# Pumping down a narrow strip gap before vacuum bonding

**Lecturer:** Two rigid, parallel silicon strips face each other across a gap of height $h$. The coordinate $x$ runs across the width from $-b$ to $b$, and $z$ runs across the gap from $0$ to $h$. The strips are so long that nothing depends on the third coordinate. Gas at uniform pressure $p_0$ fills the gap. At $t=0$ the pressure at both edges drops to zero and stays there. We want the pressure at the centre, $p_c(t)=p(0,t)$.

**Student:** What are we assuming about the gas?

**Lecturer:** It is ideal and stays at temperature $T$. Its viscosity $\mu$ does not depend on pressure. The gap is thin, $h\ll b$, inertia is left out, and no gas comes off the walls. Until Problem 6, the gas also sticks to the walls.

## Problem 1: Flow through the gap

*Find the volume flow $q$ per unit strip length at a place where the pressure gradient is $\partial p/\partial x$.*

**Solution.**

**Lecturer:** In a thin gap the pressure is uniform across $z$, and the force balance along $x$ is

$$\mu\,\frac{\partial^2 u}{\partial z^2}=\frac{\partial p}{\partial x}.$$

With $u=0$ at $z=0$ and $z=h$, two integrations give

$$u=-\frac{1}{2\mu}\frac{\partial p}{\partial x}\,z(h-z).$$

Since $\int_0^h z(h-z)\,dz=h^3/6$, the flow is

$$q=\int_0^h u\,dz=-\frac{h^3}{12\mu}\frac{\partial p}{\partial x}.$$

**Student:** That is the formula for a liquid. The gas expands on its way out, so why may I use it?

**Lecturer:** Because it is a local statement. It uses the gradient at one $x$ and the force balance there, with inertia left out. The expansion enters when we count mass, since the same volume carries less mass at lower pressure.

## Problem 2: The pressure equation

*Combine the flow with conservation of mass.*

**Solution.**

**Lecturer:** The density is $\rho=mp/(k_BT)$, with $m$ the molecular mass. The mass above a unit area of wall is $\rho h$, and the mass flow per unit strip length is $\rho q$. Conservation reads

$$h\,\frac{\partial\rho}{\partial t}=-\frac{\partial(\rho q)}{\partial x}.$$

The constant factor $m/(k_BT)$ cancels because the gas is isothermal. After division by $h$,

$$\frac{\partial p}{\partial t}=D\,\frac{\partial}{\partial x}\!\left(p\,\frac{\partial p}{\partial x}\right)=\frac D2\,\frac{\partial^2(p^2)}{\partial x^2},\qquad D=\frac{h^2}{12\mu}.$$

**Student:** You call it $D$, but it isn't a diffusion coefficient. The units are wrong.

**Lecturer:** Right. The diffusion coefficient is the product $Dp$, and it falls as the gap empties. $D$ itself has the unit of a diffusion coefficient divided by a pressure.

## Problem 3: Decay in time

*Look for a solution $p=P(t)\,f(\xi)$ with $\xi=x/b$, $f(0)=1$ and $f(\pm1)=0$. Find $P(t)$.*

**Solution.**

**Student:** I'd expect an exponential. A vessel emptying through a fixed conductance gives one.

**Lecturer:** There the loss rate is proportional to the pressure. Here, insert the product and separate the variables:

$$\frac{2b^2}{D}\,\frac{1}{P^2}\frac{dP}{dt}=\frac{1}{f}\frac{d^2(f^2)}{d\xi^2}=-\lambda.$$

The left side depends on $t$ and the right side on $\xi$, so both equal a constant, written $-\lambda$. The time part is

$$\frac{dP}{dt}=-\frac{\lambda D}{2b^2}\,P^2.$$

The loss rate goes with the square of the pressure: one factor comes from the driving gradient, the other from the density of the gas being carried. Integrating $d(1/P)/dt=\lambda D/(2b^2)$ gives

$$P(t)=\frac{A}{t+\tau},\qquad A=\frac{2b^2}{\lambda D}=\frac{24\,\mu b^2}{\lambda h^2},$$

with $\tau$ a constant of integration.

**Student:** So the initial pressure sits in $\tau$, and for $t\gg\tau$ it drops out.

**Lecturer:** For this family of solutions, yes. Our uniform starting profile does not belong to the family, and Problem 5 deals with that. First we need $\lambda$.

## Problem 4: The shape and the number

*Find $\lambda$ and the coefficient in the late centre pressure.*

**Solution.**

**Lecturer:** Set $g=f^2$. Then

$$g''=-\lambda\sqrt g,\qquad g(0)=1,\quad g'(0)=0,\quad g(1)=0,$$

where the prime means $d/d\xi$ and the condition $g'(0)=0$ expresses the symmetry about the centre.

**Student:** That's nonlinear. Do we have to integrate it numerically?

**Lecturer:** Multiply by $g'$ and integrate from the centre:

$$\tfrac12 g'^2=\tfrac{2\lambda}{3}\left(1-g^{3/2}\right).$$

From the centre to the edge $g$ falls, so $g'$ is negative. Separate once more and integrate over the half-width:

$$\sqrt{\frac{4\lambda}{3}}=\int_0^1\frac{dg}{\sqrt{1-g^{3/2}}}=\frac23\,B,\qquad B=\mathrm{B}\!\left(\tfrac23,\tfrac12\right).$$

The substitution $v=g^{3/2}$, with $dg=\tfrac23v^{-1/3}dv$, turns the integral into the beta function $\mathrm B(a,c)=\int_0^1v^{a-1}(1-v)^{c-1}dv$. Squaring gives $\lambda=B^2/3$. With $B=$ 2.5871, this is $\lambda=$ 2.231. Hence

$$A=\kappa\,\frac{\mu b^2}{h^2},\qquad \kappa=\frac{72}{B^2},$$

and $\kappa=$ 10.76. For $t\gg\tau$ the family gives

$$p_c=\kappa\,\frac{\mu b^2}{h^2t}.$$

**Student:** A factor of two could have slipped in anywhere between the flow formula and the beta function. Can you check the result without separating variables again?

**Lecturer:** Use a mass balance for half the strip. First we need the average of the profile. Because $g=f^2$, we have $dg=2f\,df$, and

$$\int_0^1 f\,d\xi=\frac{3}{2B}\int_0^1\frac{2f^2\,df}{\sqrt{1-f^3}}=\frac{3}{2B}\cdot\frac43=\frac2B.$$

So the mean pressure is 0.773 times the centre pressure. With $p_c=A/t$, the integral of the pressure over half the width falls at the rate

$$-\frac{d}{dt}\int_0^b p\,dx=\frac{2b}{B}\,\frac{p_c}{t}.$$

The outflow at the edge, in the same units, is

$$-\frac D2\,\frac{\partial(p^2)}{\partial x}\bigg|_{x=b}=\frac{D}{2b}\,p_c^2\cdot\frac{2B}{3}.$$

Equating the two gives $p_c=6b^2/(B^2Dt)$. With $D=h^2/(12\mu)$ this is $72\,\mu b^2/(B^2h^2t)$, the same coefficient.

**Student:** The edge pressure is zero, yet gas flows out there?

**Lecturer:** The flow is set by the slope of $p^2$, and that slope is finite at the edge. The pressure itself vanishes like the square root of the distance from the edge, so its own slope diverges there.

## Problem 5: Does the initial pressure really drop out?

*Show that the uniform start at $p_0$ leads to the same late law, and bound the difference.*

**Solution.**

**Student:** This is where I don't believe you. You found one special family. Our gap starts with a flat profile. Why should it care about your $f$?

**Lecturer:** We trap the true solution between two members of the family. The tool is the comparison principle for this equation: if one non-negative solution starts below another and stays below it at the edges, it is below it at all later times.

*Lower bound.* Take $A f(x/b)/(t+t_0)$ with $t_0=A/p_0$. At $t=0$ it equals $p_0f\le p_0$, and at the edges it is zero, as is the true pressure. So it stays below the true solution.

*Upper bound.* Take the family member for a slightly wider strip of half-width $b'=(1+\delta)b$ with $\delta>0$:

$$v(x,t)=\frac{(1+\delta)^2A}{t+\tau}\,f\!\left(\frac{x}{b'}\right).$$

**Student:** Why wider?

**Lecturer:** Because $f(x/b')$ is then positive on the whole of $|x|\le b$, edges included. A small enough $\tau>0$ makes $v\ge p_0$ everywhere in the gap at $t=0$. At the edges $v>0$, so $v$ stays above the true pressure. At the centre this says

$$p_c\le\frac{(1+\delta)^2A}{t+\tau}<\frac{(1+\delta)^2A}{t}.$$

The outer bound no longer contains $\tau$, and it holds for every $\delta>0$. Letting $\delta\to0$ leaves $p_c\le A/t$. Together,

$$\frac{A}{t+A/p_0}\;\le\;p_c(t)\;\le\;\frac At.$$

**Student:** So the upper bound doesn't know the initial pressure at all. If I start with ten times more gas, the centre still can't exceed $A/t$?

**Lecturer:** Correct, within the premises. More gas means a steeper gradient and a denser outflow, so the excess leaves sooner. The lower bound approaches the upper one once $t\gg A/p_0$, and that is the meaning of "late".

## Problem 6: Slip at the walls

*Let the gas slip at the walls. Find how far the centre pressure can then depart from $A/t$.*

**Solution.**

**Student:** I have an objection to everything so far. The edge pressure is zero, so the mean free path there is enormous. The sticking condition is broken near the edge from the first moment.

**Lecturer:** So let us put slip in everywhere and see what survives. We adopt the linear slip model at all pressures. At each wall the gas moves with speed $\ell\,|\partial u/\partial z|$, where the slip length is assumed equal to the mean free path in the convention

$$\ell=\frac{\mu}{p}\sqrt{\frac{\pi k_BT}{2m}}.$$

The velocity profile gains a constant term:

$$u=-\frac1{2\mu}\frac{\partial p}{\partial x}\left[z(h-z)+\ell h\right],\qquad q=-\frac{h^3}{12\mu}\left(1+\frac{6\ell}{h}\right)\frac{\partial p}{\partial x}.$$

Since $\ell p$ is constant at fixed temperature, $6\ell/h=p_s/p$ with a fixed slip pressure

$$p_s=\frac{6\mu}{h}\sqrt{\frac{\pi k_BT}{2m}}.$$

At $p=p_s$, slip doubles the flow. The pressure equation becomes

$$\frac{\partial p}{\partial t}=D\,\frac{\partial}{\partial x}\!\left[(p+p_s)\frac{\partial p}{\partial x}\right].$$

**Student:** Then the separation of variables is ruined.

**Lecturer:** The bounds survive. For the lower one, set $w=p+p_s$. Because $p_s$ is constant, $w$ obeys the old equation without slip. It starts at $p_0+p_s$, and its edge value is $p_s$, which is above zero. The argument of Problem 5 gives $w\ge Af/(t+t_1)$ with

$$t_1=\frac{A}{p_0+p_s}.$$

Subtracting $p_s$ gives the lower bound on $p$.

**Student:** And the upper one? Slip ought to speed up the emptying, but "ought to" isn't a proof.

**Lecturer:** The proof needs the curvature of $f$. From Problem 4, with $g'=2ff'$,

$$f'^2=\frac{\lambda}{3}\,\frac{1-f^3}{f^2},\qquad f''=\frac12\frac{d(f'^2)}{df}=-\frac\lambda6\left(1+\frac{2}{f^3}\right)<0.$$

So the wider-strip function $v$ has $\partial^2v/\partial x^2<0$ throughout the gap. The slip term $Dp_s\,\partial^2v/\partial x^2$ is negative, and therefore

$$\frac{\partial v}{\partial t}=D\frac{\partial}{\partial x}\!\left(v\frac{\partial v}{\partial x}\right)>D\frac{\partial}{\partial x}\!\left[(v+p_s)\frac{\partial v}{\partial x}\right].$$

A function that obeys this inequality, starts above $p$ and stays above it at the edges remains above $p$, by the comparison principle for the slip equation. As before, $\delta\to0$ gives $p_c\le A/t$. The full result is

$$\frac{A}{t+t_1}-p_s\;\le\;p_c(t)\;\le\;\frac At.$$

Measured against $A/t$, the shortfall is at most

$$\frac{t_1}{t+t_1}+\frac{t}{t_s}<\frac{t_1}{t}+\frac{t}{t_s},\qquad t_s=\frac{A}{p_s}.$$

**Student:** So my edge objection costs at most $p_s$ at the centre?

**Lecturer:** Within the linear slip model, yes. The first term is the memory of the start, and the second is the slip. The law $p_c=A/t$ holds in the window $t_1\ll t\ll t_s$. The simpler bound $t_1/t+t/t_s$ is smallest where its derivative $-t_1/t^2+1/t_s$ vanishes, at $t=\sqrt{t_1t_s}$. Its value there is $2\sqrt{t_1/t_s}=2\sqrt{p_s/(p_0+p_s)}$.

## Problem 7: The silicon strip

*A silicon strip gap has half-width 50 mm and height 50 µm. It starts with air at 100 kPa and 300 K. Find the centre pressure after the edges are suddenly evacuated, and the time window in which the algebraic law can be used.*

**Solution.**

**Lecturer:** We represent the air by a model gas with an assumed viscosity of 1.8 × 10⁻⁵ Pa s and an assumed molecular mass of 29 amu. The numbers below belong to this model.

**Student:** No property of silicon?

**Lecturer:** None enters. The strips are rigid and supply the two walls. The coefficient is

$$A=\kappa\,\frac{\mu b^2}{h^2},$$

which gives $A=$ 194 Pa s. The slip pressure is $p_s=$ 794 Pa. The two limiting times are $t_1=$ 1.92 ms and $t_s=$ 244 ms.

The bounds at three times are:

| Time (ms) | Lower bound (kPa) | Law $A/t$, upper bound (kPa) |
|---|---|---|
| 5 | 27.2 | 38.7 |
| 20 | 8.04 | 9.68 |
| 80 | 1.57 | 2.42 |

**Student:** At 20 ms, then, the law says 9.68 kPa. How far off can that be?

**Lecturer:** The true value in the slip model is lower by at most 17 % of the law's value. The simpler bound on the shortfall is smallest at $t=\sqrt{t_1t_s}=$ 21.6 ms, where it equals 18 %.

**Student:** I wanted a good vacuum before bonding. Can't I just put in 1 s?

**Lecturer:** The formula would return 194 Pa. That is below the slip pressure, so the time lies beyond $t_s$, outside the window. The upper bound still holds, so the centre is at or below that value. The lower bound has become negative and says nothing.

When is the law an estimate, and when is it only a ceiling? The plot shows both bounds on $p_c$, divided by $A/t$, against time for the model air in this gap, with $b=$ 50 mm, $h=$ 50 µm, $p_0=$ 100 kPa and $T=$ 300 K. The lower bound comes closest to the law between $t_1$ and $t_s$; it falls away at earlier times through the memory of the start and at later times through slip, and it reaches zero just before $t_s$.

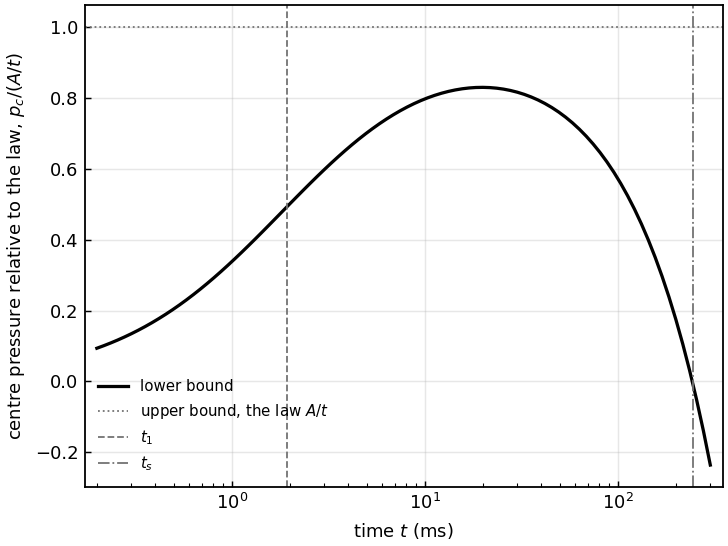

**Student:** So for a late time the law still gives me a safe ceiling, but not an estimate.

**Lecturer:** Yes, for this model with zero edge pressure and no gas released by the walls. Inside the window it is an estimate too:

$$p_c\simeq\frac{72}{B^2}\,\frac{\mu b^2}{h^2t},\qquad \frac{A}{p_0+p_s}\ll t\ll\frac{A}{p_s}.$$

**Student:** And if I halve the gap?

**Lecturer:** At a given time inside the window, the centre pressure is four times as high, because $A\propto1/h^2$. The slip pressure doubles, because $p_s\propto1/h$. The time $t_s=A/p_s$ therefore doubles as well.